# Finite front of a line source with power-law diffusivity

## 1. Premises and conventions

The solid fills the half-space $z\ge 0$. The source lies along the $y$ axis, in the surface $z=0$, and nothing depends on $y$. In the cross-section, $x=r\cos\theta$ and $z=r\sin\theta$ with $0\le\theta\le\pi$, and the area element is $dS=r\,dr\,d\theta$. The concentration $C$ is the number of dopant atoms per volume. The line dose $Q$ is the number of dopant atoms in the solid per length of line.

**P1. Flux law.** The solid is homogeneous and isotropic, and its temperature is constant. At every concentration down to $C=0$,

$$\mathbf J=-D(C)\,\nabla C,\qquad D(C)=D_0\left(\frac{C}{C_r}\right)^m,\qquad m>0. \tag{1}$$

The constant $D_0$ is the diffusivity at the reference concentration $C_r$.

**P2. Conservation.** All dopant atoms are mobile, and none is added or removed for $t>0$: $\partial_tC+\nabla\cdot\mathbf J=0$.

**P3. Reflecting surface.** The surface is flat, does not move and passes no dopant: $J_z=0$ at $z=0$.

**P4. Line source.** As $t\to0^+$ the whole dose $Q$ is concentrated at $r=0$. The rest of the solid starts free of this dopant.

**P5. Regularity.** $C$ is non-negative and continuous for $t>0$, and it is bounded from any positive time onward. Where a derivative fails to exist, P2 is read in weak form: it is multiplied by a smooth test function and integrated by parts.

Define the Kirchhoff potential

$$\Phi(C)=\int_0^C D(C')\,dC'=\frac{D_0C_r}{m+1}\left(\frac{C}{C_r}\right)^{m+1}.$$

Then $\mathbf J=-\nabla\Phi$, and P2 becomes the porous-medium equation

$$\partial_tC=\nabla^2\Phi(C). \tag{2}$$

We use the uniqueness theorem for this equation. In the whole plane, with $m>0$, a weak solution that obeys P5 and has a finite dose is determined by its initial distribution, which may be a point source.

Sections 2 to 4 find the form that a solution must have. Section 5 shows that this form solves the problem.

## 2. Symmetry and scaling

### Mirror image

Extend $C$ to $z<0$ by $C(x,-z,t)=C(x,z,t)$. By P3 the normal flux is zero on both sides of $z=0$, so the extension has no source there and obeys (2) in the whole plane. It starts as a point source of strength $2Q$.

A rotation about the origin changes neither (2) nor this source. By uniqueness it leaves the solution unchanged, so $C=C(r,t)$. The flux is then radial and runs parallel to the surface at $\theta=0$ and $\theta=\pi$, as P3 requires.

With the radial Laplacian, (2) reads

$$\frac{\partial C}{\partial t}=\frac1r\frac{\partial}{\partial r}\left[r\,D_0\left(\frac{C}{C_r}\right)^m\frac{\partial C}{\partial r}\right]. \tag{3}$$

The solid spans the angle $\pi$, so conservation of the dose reads

$$\pi\int_0^\infty C(r,t)\,r\,dr=Q. \tag{4}$$

### Stretching

For any $\lambda>0$ and an exponent $p$ to be fixed, form

$$C_\lambda(r,t)=\lambda^2\,C(\lambda r,\lambda^pt).$$

The factor $\lambda^2$ cancels the change of the area element in (4). Hence $C_\lambda$ carries the dose $Q$, and it too starts at $r=0$.

Insert $C_\lambda$ in (3) and count the powers of $\lambda$.

- Left side: $\lambda^2$ from the amplitude and $\lambda^p$ from the time derivative.
- Right side: $\lambda^{2(m+1)}$ from the $m+1$ factors of concentration and $\lambda^2$ from the two space derivatives.

The two sides scale alike if $2+p=2(m+1)+2$, that is, $p=2m+2$. With this $p$, $C_\lambda$ solves the same problem as $C$, and uniqueness gives $C_\lambda=C$ for every $\lambda$. Write

$$\beta=\frac1p=\frac{1}{2(m+1)}. \tag{5}$$

### Similarity form

Define a length, a time and a reduced time:

$$L=\sqrt{\frac{Q}{2\pi C_r}},\qquad t_r=\frac{L^2}{D_0}=\frac{Q}{2\pi C_rD_0},\qquad \tau=\frac{t}{t_r}. \tag{6}$$

$Q$ has the dimension of an inverse length and $C_r$ that of an inverse volume, so $L$ is a length. The factor $2\pi$ is a convention.

At a given $t$, choose $\lambda=\tau^{-\beta}$. Then $\lambda^pt=t_r$, and $C=C_\lambda$ becomes $C(r,t)=\tau^{-2\beta}\,C(r\tau^{-\beta},t_r)$. The profile at any time is a stretched copy of the profile at $t_r$:

$$C(r,t)=C_r\,\tau^{-2\beta}f(\xi),\qquad \xi=\frac{r}{L\,\tau^\beta}. \tag{7}$$

Lengths grow as $t^{1/(2m+2)}$ and concentrations fall as $t^{-1/(m+1)}$.

Insert (7) in (4). The powers of $\tau$ cancel and leave $\pi C_rL^2\int_0^\infty f\,\xi\,d\xi=Q$. By (6), $\pi C_rL^2=Q/2$, so

$$\int_0^\infty f(\xi)\,\xi\,d\xi=2. \tag{8}$$

## 3. The shape function

### Reduction to one variable

A prime denotes $d/d\xi$. At fixed $r$, $\partial\xi/\partial\tau=-\beta\xi/\tau$. The left side of (3) is therefore

$$\frac{\partial C}{\partial t}=-\frac{C_r}{t_r}\,\tau^{-2\beta-1}\,\beta\,(2f+\xi f')=-\frac{C_r}{t_r}\,\tau^{-2\beta-1}\,\frac{\beta}{\xi}\,(\xi^2f)'.$$

Each space derivative brings a factor $1/(L\tau^\beta)$. The right side of (3) is

$$\frac{D_0C_r}{L^2}\,\tau^{-2\beta(m+1)-2\beta}\,\frac1\xi\,(\xi f^mf')'.$$

By (5), $2\beta(m+1)=1$, and by (6), $D_0/L^2=1/t_r$. The prefactors of the two sides are equal and cancel:

$$\left(\xi f^mf'+\beta\,\xi^2f\right)'=0. \tag{9}$$

Where $f$ vanishes, $f^mf'$ stands for $(f^{m+1})'/(m+1)$.

### First integral

The bracket in (9) is a constant $K$. Solve for the derivative:

$$(f^{m+1})'=(m+1)\left(\frac K\xi-\beta\,\xi f\right).$$

By P5, $f$ is bounded, so the second term is integrable at $\xi=0$. If $K\ne0$, the first term makes $f^{m+1}$ diverge as $\ln\xi$ at the origin, against P5. Hence $K=0$ and

$$f^mf'=-\beta\,\xi f. \tag{10}$$

The right side is nowhere positive, so $f$ does not increase with $\xi$. Two facts follow. The central value $f_0=f(0)$ is positive, since otherwise $f$ would vanish everywhere and violate (8). And once the non-negative function $f$ has reached zero, it stays zero at all larger $\xi$.

### Second integral

Where $f>0$, divide (10) by $f$ and use $f^{m-1}f'=(f^m)'/m$:

$$(f^m)'=-m\beta\,\xi,\qquad f^m=f_0^m-\tfrac12\,m\beta\,\xi^2.$$

Because $m>0$, this parabola falls to zero at a finite $\xi_f$, and $f$ vanishes with it:

$$\xi_f^2=\frac{2f_0^m}{m\beta}=\frac{4(m+1)}{m}\,f_0^m. \tag{11}$$

Thus $f=f_0\,(1-\xi^2/\xi_f^2)^{1/m}$ for $\xi<\xi_f$, and $f=0$ beyond.

### Normalisation

Substitute $s=1-\xi^2/\xi_f^2$, so that $\xi\,d\xi=-\tfrac12\xi_f^2\,ds$. Then

$$\int_0^{\xi_f}f\,\xi\,d\xi=\frac{f_0\,\xi_f^2}{2}\int_0^1s^{1/m}\,ds=\frac{f_0\,\xi_f^2}{2}\,\frac{m}{m+1}=2f_0^{m+1},$$

where the last step uses (11). Condition (8) then requires $f_0^{m+1}=1$. Therefore

$$f_0=1,\qquad \xi_f=2\sqrt{\frac{m+1}{m}}. \tag{12}$$

By (7), $t_r$ is the time at which the peak concentration equals $C_r$.

## 4. Result

Insert (12) in (7) and restore the variables with (6). Under P1 to P5,

$$C(r,t)=\begin{cases}C_0(t)\left(1-\dfrac{r^2}{R(t)^2}\right)^{1/m}, & r<R(t),\\ 0, & r\ge R(t).\end{cases} \tag{13}$$

The peak lies on the source line and has the value

$$C_0(t)=C_r\,\tau^{-1/(m+1)}=A\,t^{-1/(m+1)},\qquad A=\left(\frac{Q\,C_r^m}{2\pi D_0}\right)^{1/(m+1)}. \tag{14}$$

The front radius is $R=\xi_fL\tau^\beta$. Since $1-2\beta=2m\beta$, we have $L\tau^\beta=(L^{2m}D_0t)^\beta$, and

$$R(t)=\xi_f\,L\,\tau^{\beta}=2\sqrt{\frac{m+1}{m}}\left[\left(\frac{Q}{2\pi C_r}\right)^mD_0\,t\right]^{1/(2m+2)}. \tag{15}$$

The doped cross-section is a half-disc. Its depth is $R$, and it reaches the same distance $R$ along the surface on each side of the line. Doubling $R$ takes $2^{2m+2}$ times as long. At fixed time, $R\propto Q^{m/(2m+2)}$ and $C_0\propto Q^{1/(m+1)}$.

The diffusivity at the peak is $D(C_0)=D_0\tau^{-m/(m+1)}$, so $D(C_0)\,t=L^2\tau^{1/(m+1)}$. Comparison with (15) and (14) gives

$$R^2=\frac{4(m+1)}{m}\,D(C_0)\,t,\qquad Q=2\pi\,C_0\,D(C_0)\,t. \tag{16}$$

Eliminating $D(C_0)\,t$ between the two gives

$$Q=\frac{\pi m}{2(m+1)}\,C_0R^2. \tag{17}$$

## 5. Verification and the front

### Interior

With $s=1-r^2/R^2$, (13) gives $C=C_0s^{1/m}$. By (1) and (16) the diffusivity is a parabola in $r$:

$$D=D(C_0)\,s=\frac{m\,(R^2-r^2)}{4(m+1)\,t}. \tag{18}$$

The gradient is $\partial_rC=-2rC/(mR^2s)$. In the product $D\,\partial_rC$ the factor $s$ cancels, and (16) leaves

$$J_r=\frac{2D(C_0)}{mR^2}\,r\,C=\frac{\beta r}{t}\,C. \tag{19}$$

Hence

$$-\frac1r\,\partial_r(rJ_r)=-\frac\beta t\,(2C+r\,\partial_rC).$$

The right side is $\partial_tC$ for any function of the form (7). So (3) holds for $r<R$. For $r>R$ both sides of (3) are zero.

### Across the front

Close to the front, $s\to2(R-r)/R$, so

$$C\simeq C_0\left[\frac{2(R-r)}{R}\right]^{1/m},\qquad |\partial_rC|\propto(R-r)^{1/m-1}.$$

The slope at the front is zero for $m<1$, finite for $m=1$ and infinite for $m>1$. For every $m>0$ the exponent $1/m-1$ exceeds $-1$, so $\partial_rC$ and $\partial_tC$ are integrable.

Integration by parts in the weak form produces terms on the moving front proportional to $C\,dR/dt$, to $J_r$ and to $\Phi$. All three vanish there: $C\propto s^{1/m}$, $J_r\propto s^{1/m}$ by (19), and $\Phi\propto s^{1+1/m}$. The front is neither a source nor a sink, and (13) is a weak solution.

### Initial condition

The whole dose lies inside $r<R$ at each time, and $R\to0$ as $t\to0^+$. This is P4. The profile is non-negative, continuous and no larger than the decreasing function $C_0(t)$, which is P5. By uniqueness, (13) is the solution.

### Speed of the front

Define the transport velocity $v=J_r/C$. Equation (19) gives $v=\beta r/t$, and (15) gives $dR/dt=\beta R/t$. The front moves with the transport velocity just behind it. Since $dD/D=m\,dC/C$, we also have $v=-\partial_rD/m$, so

$$\frac{dR}{dt}=\frac{\beta R}{t}=-\frac1m\left.\frac{\partial D}{\partial r}\right|_{r\to R^-}. \tag{20}$$

The diffusivity vanishes at the front, but its gradient does not, and that gradient sets the speed.

### Why the radius is finite

Write (19) as $(D/C)\,dC=-(\beta r/t)\,dr$ and integrate from the peak to the front:

$$\frac{\beta R^2}{2t}=\int_0^{C_0}\frac{D(C)}{C}\,dC=\frac{D(C_0)}{m}.$$

The front lies at a finite radius because this integral converges at $C=0$. For constant $D$ it diverges logarithmically.

### Limit of constant diffusivity

Let $m\to0$ at fixed $r$ and $t$. By (14), $C_0\to Q/(2\pi D_0t)$ and $D(C_0)\to D_0$. By (16), $mR^2\to4D_0t$, so the front recedes to infinity. Then $m^{-1}\ln(1-r^2/R^2)\to-r^2/(4D_0t)$, and

$$C\to\frac{Q}{2\pi D_0t}\exp\left(-\frac{r^2}{4D_0t}\right).$$

This is the Gaussian of a line source of strength $2Q$ in the whole plane.

## 6. Consequences

### Distribution of the dose

Let $N(r)$ be the dose inside radius $r\le R$. The substitution used for (12), together with (17), gives

$$N(r)=\frac{\pi C_0R^2}{2}\int_s^1s'^{\,1/m}\,ds'=Q\left[1-s^{(m+1)/m}\right]=Q\left[1-\left(\frac{C(r,t)}{C_0}\right)^{m+1}\right]. \tag{21}$$

The fraction of the dose that lies at concentrations below a level $C_1\le C_0$ is therefore $(C_1/C_0)^{m+1}$. For $C_1=C_r$ and $\tau\le1$, (14) makes this fraction equal to $\tau$.

### Junction radius

Add a premise: the dopant is a donor, and the solid holds a uniform, immobile acceptor concentration $C_B$ that leaves (1) unchanged. The metallurgical junction is the contour $C=C_B$. It exists while $C_0>C_B$, and (13) places it on a semicircle of radius

$$r_j=R\sqrt{1-\left(\frac{C_B}{C_0}\right)^m}. \tag{22}$$

With $b=C_B/C_r$, (14) and (15) turn this into

$$r_j^2=\xi_f^2L^2\left(\tau^{1/(m+1)}-b^m\tau\right).$$

The bracket is concave in $\tau$ and vanishes at $\tau=0$ and at $\tau=b^{-(m+1)}$. The junction thus advances, turns and retreats, while the front keeps advancing.

The derivative of the bracket is zero at $\tau^{-m/(m+1)}=(m+1)\,b^m$, that is, at $C_0=(m+1)^{1/m}C_B$. There the radicand in (22) is $m/(m+1)$, and (17) supplies $R^2$. The turning time and the largest radius are

$$t_*=t_r\left[\frac{C_r}{(m+1)^{1/m}\,C_B}\right]^{m+1},\qquad r_{j,\max}^2=\frac{2Q}{\pi\,(m+1)^{1/m}\,C_B}. \tag{23}$$

The largest radius does not depend on $D_0$ or $C_r$.

### Start from a finite radius

Replace P4 by an initial profile of the shape (13), with dose $Q$ and radius $R_i$. Equation (3) does not contain $t$ explicitly, so the line-source solution taken at $t+t_i$ is again a solution. It matches the initial profile if $R(t_i)=R_i$, which by (15) means

$$t_i=t_r\left(\frac{R_i}{\xi_fL}\right)^{2m+2}. \tag{24}$$

Its front radius $\tilde R(t)=R(t+t_i)$ exceeds that of the line source by the relative amount

$$\frac{\tilde R}{R}-1=\left(1+\frac{t_i}{t}\right)^\beta-1\le\beta\,\frac{t_i}{t}. \tag{25}$$

The bound is Bernoulli's inequality for $0<\beta<1$. For this initial shape, the relative effect of the starting radius on the front decays as $1/t$.

## 7. Illustration: a phosphorus stripe in silicon

Model the drive-in of a phosphorus stripe under a reflecting cap by P1 to P5. The assumed parameters are $m=$ 2, $D_0=$ 10⁻¹⁵ cm²/s and $C_r=$ 10¹⁹ cm⁻³. All results below belong to this model.

The stripe has the width $w=$ 100 nm and the areal dose $N_s=$ 10¹⁵ cm⁻². Collapsed onto its centre line, it is a line dose $Q=N_sw=$ 1.00 × 10¹⁰ cm⁻¹. The acceptor background is $C_B=$ 5 × 10¹⁸ cm⁻³.

For this $m$ we have $\beta=1/6$ and $\xi_f=\sqrt6$. Equations (13) to (15) and (17) become

$$C=C_0\sqrt{1-\frac{r^2}{R^2}},\qquad C_0=C_r\,\tau^{-1/3},\qquad R=\sqrt6\,L\,\tau^{1/6},\qquad Q=\frac\pi3\,C_0R^2.$$

Plotted against $r$, the concentration is a quarter ellipse with a vertical tangent at the front.

The scales (6) are $L=$ 126 nm and $t_r=$ 1.59 × 10⁵ s. Equations (14), (15) and (22) give:

| $t$ (s) | $\tau$ | $C_0$ (cm⁻³) | $R$ (nm) | $r_j$ (nm) |
|---|---|---|---|---|
| 100 | 6.28 × 10⁻⁴ | 1.17 × 10²⁰ | 90.4 | 90.4 |
| 800 | 0.00503 | 5.84 × 10¹⁹ | 127.9 | 127.4 |
| 6400 | 0.0402 | 2.92 × 10¹⁹ | 180.9 | 178.2 |

From row to row the time grows by a factor 8, the peak halves and the radius grows by a factor $\sqrt2$.

The plot below follows the front radius (15) and the junction radius (22) over a longer span of time, for the same stripe with $m=$ 2 and $C_B=$ 5 × 10¹⁸ cm⁻³. The two radii nearly coincide as long as $C_0\gg C_B$. As the peak falls, the junction lags behind, reaches its largest radius (23) at $t_*$ and then retreats, while the front keeps advancing as $t^{1/6}$.

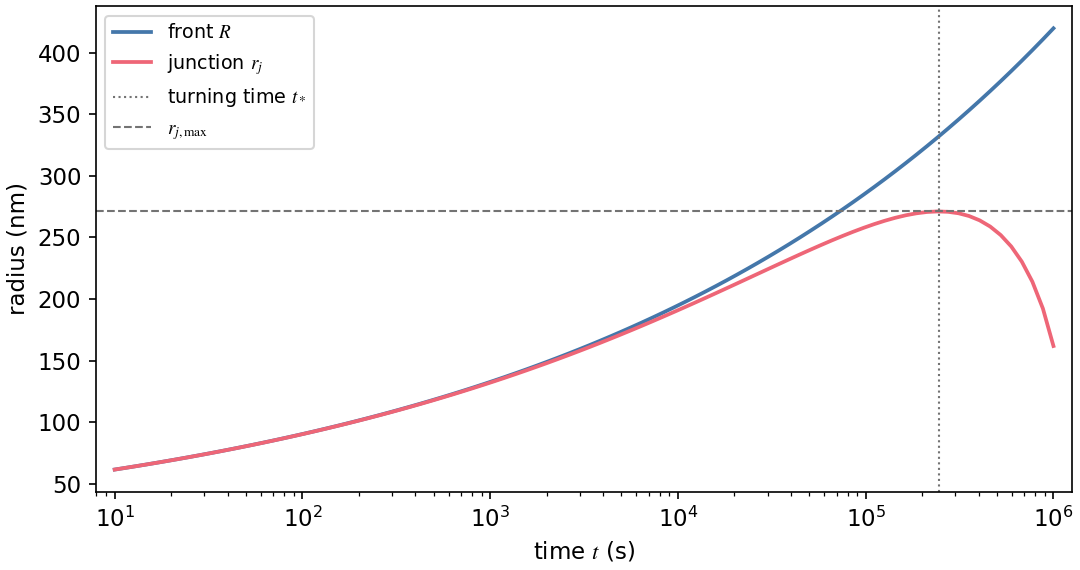

At $t=$ 6400 s the diffusivity at the peak is $D(C_0)=$ 8.52 × 10⁻¹⁵ cm²/s, and by (20) the front moves at 0.00471 nm/s. By (21), 4.02 % of the dose lies at concentrations below $C_r$. The junction is 2.7 nm behind the front and is still advancing: by (23) it turns at $t_*=$ 2.45 × 10⁵ s, at a radius of 271 nm.

To give the source the width of the stripe, start instead from the shape (13) with $R_i=w/2$. Equation (24) gives $t_i=$ 2.86 s. By (25), the front radius then exceeds the tabulated one by 0.47 % in the first row and by 0.0074 % in the last. After 6400 s the model stripe fills a half-disc 181 nm deep and 362 nm wide at the surface.